# Converter resolution for lossless crosspoint dot products

## Statement

Let a crosspoint column have $N\ge 1$ cells. Cell $i$ stores an unsigned integer $w_i$ of $b_w$ bits and receives an unsigned integer input $x_i$ of $b_x$ bits, with $b_x,b_w\ge 1$. The column forms

$$S=\sum_{i=1}^{N}x_iw_i .$$

Write $X=2^{b_x}-1$ and $W=2^{b_w}-1$ for the largest input and the largest weight, and

$$M=NXW=N\,(2^{b_x}-1)(2^{b_w}-1).$$

Then the following hold.

1. **Range.** $0\le S\le M$, and both ends are reached.
2. **Resolution.** A uniform converter of $B$ bits that gives every integer from $0$ to $M$ a code of its own exists if and only if
$$B\ \ge\ B_{\min}=\left\lceil \log_2\!\left(N(2^{b_x}-1)(2^{b_w}-1)+1\right)\right\rceil .$$
3. **Possible sums.** If $b_x=1$ or $b_w=1$, every integer from $0$ to $M$ is a possible value of $S$. No converter with fewer than $B_{\min}$ bits, uniform or not, can then tell all possible sums apart. If $b_x\ge 2$ and $b_w\ge 2$, some integers in the range are not possible sums, and $B_{\min}$ is the requirement for the full integer range.
4. **Power-of-two columns.** If $N=2^n$ with an integer $n\ge 0$, then
$$B_{\min}=\begin{cases} n+\max(b_x,b_w), & \min(b_x,b_w)=1,\\ n+b_x+b_w, & \min(b_x,b_w)\ge 2.\end{cases}$$

## Premises and conventions

**Inputs.** Row $i$ is driven with the voltage $V_i=x_iV_0$, where $V_0>0$ is the voltage of one input unit. For $b_x=1$ a row is either at zero or at $V_0$.

**Cells.** The conductance levels are equally spaced, $G_i=G_0+w_i\,g$, with $G_0\ge 0$ the conductance of the level $w=0$ and $g>0$ the spacing. Each cell obeys Ohm's law at the voltages applied.

**Column.** The column is held at zero potential and the wires have no resistance. A reference column, with all its $N$ cells at $G_0$, receives the same inputs, and its current is subtracted.

**Converter.** A converter of $B$ bits is a deterministic map from the difference current to one of $2^B$ codes. It is uniform if its decision thresholds are equally spaced. It is lossless over the range if the currents belonging to any two different integers from $0$ to $M$ receive different codes.

Noise and conductance errors are absent until the section on the error margin.

## Proof

### Step 1: the difference current is proportional to the sum

By Ohm's law and Kirchhoff's current law, the data column and the reference column carry

$$I_{\rm col}=\sum_{i=1}^{N}x_iV_0\,(G_0+w_ig),\qquad I_{\rm ref}=\sum_{i=1}^{N}x_iV_0\,G_0 .$$

The terms in $G_0$ are the same in both, so they cancel in the difference:

$$\Delta I=I_{\rm col}-I_{\rm ref}=V_0g\sum_{i=1}^{N}x_iw_i=I_{\rm u}S,\qquad I_{\rm u}=V_0g .$$

The current $I_{\rm u}$ is the unit step. The scaled signal $y=\Delta I/I_{\rm u}$ equals the integer $S$, so converting the current without loss means identifying this integer.

### Step 2: the range

Since $0\le x_i\le X$ and $0\le w_i\le W$, each product satisfies $0\le x_iw_i\le XW$. Adding the $N$ inequalities gives

$$0\le S\le NXW=M .$$

The lower end is reached when all inputs are zero. The upper end is reached when all inputs equal $X$ and all weights equal $W$. This proves the first part.

### Step 3: the number of bits is necessary

The integers from $0$ to $M$ number $M+1$, because both ends count. A converter that is lossless over the range assigns them $M+1$ different codes. It has $2^B$ codes, so

$$2^B\ge M+1\quad\Longrightarrow\quad B\ge\log_2(M+1),$$

where the logarithm preserves the inequality because it is increasing. As $B$ is an integer, it is at least the smallest integer not below $\log_2(M+1)$, which is $B_{\min}$.

### Step 4: the number of bits is sufficient

Let $B\ge B_{\min}$, so that $M\le 2^B-1$. Take the converter with the output code

$$k(y)=\min\!\left(2^B-1,\ \max\!\left(0,\ \left\lfloor y+\tfrac12\right\rfloor\right)\right).$$

Its thresholds lie at $y=\tfrac12,\tfrac32,\dots,2^B-\tfrac32$. They are spaced by one unit, so the converter is uniform. For an integer $y=s$ with $0\le s\le M$, the floor gives $\lfloor s+\tfrac12\rfloor=s$. Neither limit changes this value, because $0\le s\le 2^B-1$. Hence $k(s)=s$: different integers receive different codes, and the code is the binary form of the sum itself. With Step 3 this proves the second part.

The added 1 under the logarithm counts the value zero. It changes the result when $M$ is a power of two: for $M=2^m$ the logarithm of $M$ alone would give $m$ bits, whereas $M+1>2^m$ values require $m+1$ bits.

### Step 5: which integers are possible sums

**One factor has one bit.** Let $b_x=1$, so that $X=1$ and $M=NW$. Choose any integer $s$ with $0\le s\le NW$. Set all $x_i=1$ and

$$w_i=\min\bigl(W,\ \max(0,\ s-(i-1)W)\bigr).$$

To see that these weights add up to $s$, divide with remainder: $s=aW+r$ with $0\le r<W$. For $i\le a$ the inner difference is at least $W$, so $w_i=W$. For $i=a+1$, if such a cell exists, it is $r$, so $w_i=r$. For $i>a+1$ it is negative, so $w_i=0$. If $a=N$, then $s=NW$ and $r=0$, and no further cell is needed. In each case the sum is $aW+r=s$.

Every integer from $0$ to $M$ is therefore a possible sum. For $b_w=1$ the same argument holds with inputs and weights exchanged. The count in Step 3 made no use of equal threshold spacing. It therefore applies to every converter that separates all possible sums, and unequal steps save no bits.

**Both factors have at least two bits.** Now $X\ge3$ and $W\ge3$. If a cell does not have both $x_i=X$ and $w_i=W$, at least one factor is lower by one or more, and

$$x_iw_i\le\max\bigl((X-1)W,\ X(W-1)\bigr)=XW-\min(X,W)\le XW-3 .$$

A sum below $M$ contains at least one such cell, so it is at most $M-3$. The integers $M-1$ and $M-2$ lie in the range but are not possible sums.

This difference can change the number of bits. For $N=1$ and $b_x=b_w=2$, the possible products are $0,1,2,3,4,6,9$. These seven values can be labelled with three bits, while the ten integers from $0$ to $9$ require four. The formula for $B_{\min}$ thus refers to the range when both factors have several bits. This completes the third part.

### Step 6: columns with a power-of-two number of cells

The least sufficient $B$ is characterised by

$$2^{B-1}<M+1\le2^B .$$

Let $N=2^n$.

**One factor has one bit.** Let $b$ be the larger of $b_x$ and $b_w$. Then $M+1=2^n(2^b-1)+1$. From $2^n\ge1$ follows

$$M+1=2^{n+b}-2^n+1\le2^{n+b}.$$

From $2^b-1\ge2^{b-1}$, valid for $b\ge1$, follows

$$M+1\ge2^{n+b-1}+1>2^{n+b-1}.$$

The two bounds give $B_{\min}=n+b$.

**Both factors have at least two bits.** Here

$$M=2^{n+b_x+b_w}(1-2^{-b_x})(1-2^{-b_w})\ge\tfrac{9}{16}\,2^{n+b_x+b_w}>2^{n+b_x+b_w-1},$$

since each bracket is at least $\tfrac34$. For the other bound, expand the product:

$$XW=2^{b_x+b_w}-2^{b_x}-2^{b_w}+1\le2^{b_x+b_w}-7 .$$

Therefore $M+1\le2^{n+b_x+b_w}-7\cdot2^n+1<2^{n+b_x+b_w}$, and $B_{\min}=n+b_x+b_w$. This proves the fourth part.

Step 6 is illustrated by the plot of $B_{\min}$ against the number of cells $N$ for three input widths $b_x$, with the weights held at $b_w=$ 2 bits. All three staircases rise with $N$, and each doubling of a power-of-two column adds one bit. At the marked $N=$ 256, one-bit inputs require 10 bits, two-bit inputs 12 and eight-bit inputs 18, so the second input bit costs two converter bits.

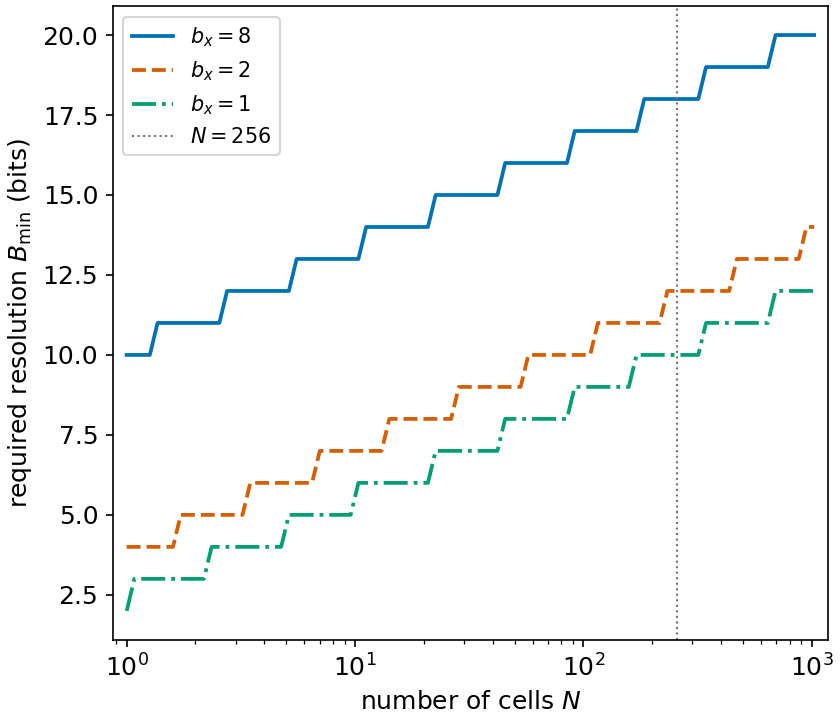

## Serial inputs

Let an input word have $T$ bits, $x_i=\sum_{t=0}^{T-1}2^t x_{i,t}$ with $x_{i,t}\in\{0,1\}$. Apply one bit of every word per cycle and convert the column sum of each cycle,

$$S_t=\sum_{i=1}^{N}x_{i,t}w_i .$$

Exchanging the two finite sums gives

$$\sum_{i=1}^{N}x_iw_i=\sum_{i=1}^{N}\sum_{t=0}^{T-1}2^tx_{i,t}w_i=\sum_{t=0}^{T-1}2^tS_t .$$

Let each $S_t$ be converted by the converter of Step 4 with $B\ge B_{\min}$, whose code is $S_t$ itself. Shifting the codes by $t$ places and adding them then yields the full dot product. The converter sees one-bit inputs, so its resolution follows from $b_x=1$:

$$B_{\min}=\left\lceil\log_2\!\left(N(2^{b_w}-1)+1\right)\right\rceil .$$

The word length $T$ sets the number of conversions and does not enter this resolution.

## Error margin of the unit-step converter

Let the scaled signal be $y=S+e$ with an error $|e|<\tfrac12$. Then $S<y+\tfrac12<S+1$, so $\lfloor y+\tfrac12\rfloor=S$, and the converter of Step 4 still returns $S$. In terms of current, an error smaller than $I_{\rm u}/2$ leaves the code correct.

Suppose the error comes from the conductances of the data column, $G_i=G_0+w_ig+\delta_i$ with $|\delta_i|\le\delta$, while the reference column and the converter are free of error. For one-bit inputs,

$$|e|=\frac1g\left|\sum_{i=1}^{N}x_i\delta_i\right|\le\frac{N\delta}{g}.$$

The condition

$$\delta<\frac{g}{2N}$$

is therefore sufficient for a correct code with every input pattern. The bound on $|e|$ is attained when all inputs are 1 and all deviations equal $\delta$. The number of bits and this margin are separate requirements: the first provides enough codes, the second ensures that the right one is selected.

## Numerical illustration

Consider a model column of $N=$ 256 two-bit Ge$_2$Sb$_2$Te$_5$ cells with one-bit serial inputs, so $b_w=$ 2 and $b_x=$ 1. The largest sum per cycle is

$M=N(2^{b_x}-1)(2^{b_w}-1)=$ 768.

Including zero there are 769 integers, and Step 5 shows that all of them are possible sums. The logarithm is $\log_2(M+1)=$ 9.59, and rounding up gives

**$B_{\min}=$ 10 bits.**

The closed form agrees: $n=\log_2N=$ 8, and $n+b_w=$ 10. The converter has 1024 codes, of which 255 remain unused.

One bit fewer leaves 512 codes, too few for the possible sums. Stretching the step so that the sums from $0$ to $M$ fill these codes does not help. With $B'=B_{\min}-1$ and the code $\lfloor(2^{B'}-1)S/M+\tfrac12\rfloor$, the sums $S=1$ and $S=2$ both receive code 1.

For the currents, take an assumed unit voltage $V_0=$ 0.1 V, an assumed lowest conductance $G_0=$ 1 µA/V and an assumed level spacing $g=$ 5 µA/V. These parameters belong to the model cell. They give:

| Quantity | Expression | Value |
|---|---|---|
| Unit step | $I_{\rm u}=V_0g$ | 0.500 µA |
| Largest data-column current | $NV_0(G_0+Wg)$ | 410 µA |
| Largest reference current | $NV_0G_0$ | 25.6 µA |
| Full-scale difference current | $MI_{\rm u}$ | 384 µA |
| Current error margin | $I_{\rm u}/2$ | 0.250 µA |
| Conductance error bound per cell | $g/(2N)$ | 9.77 nA/V |

For input words of $T=$ 8 bits, the column is converted 8 times at 10 bits, and the shifted codes are added. Applying the whole word at once as $T$-bit input voltages would instead require 18 bits for lossless conversion over the full integer range.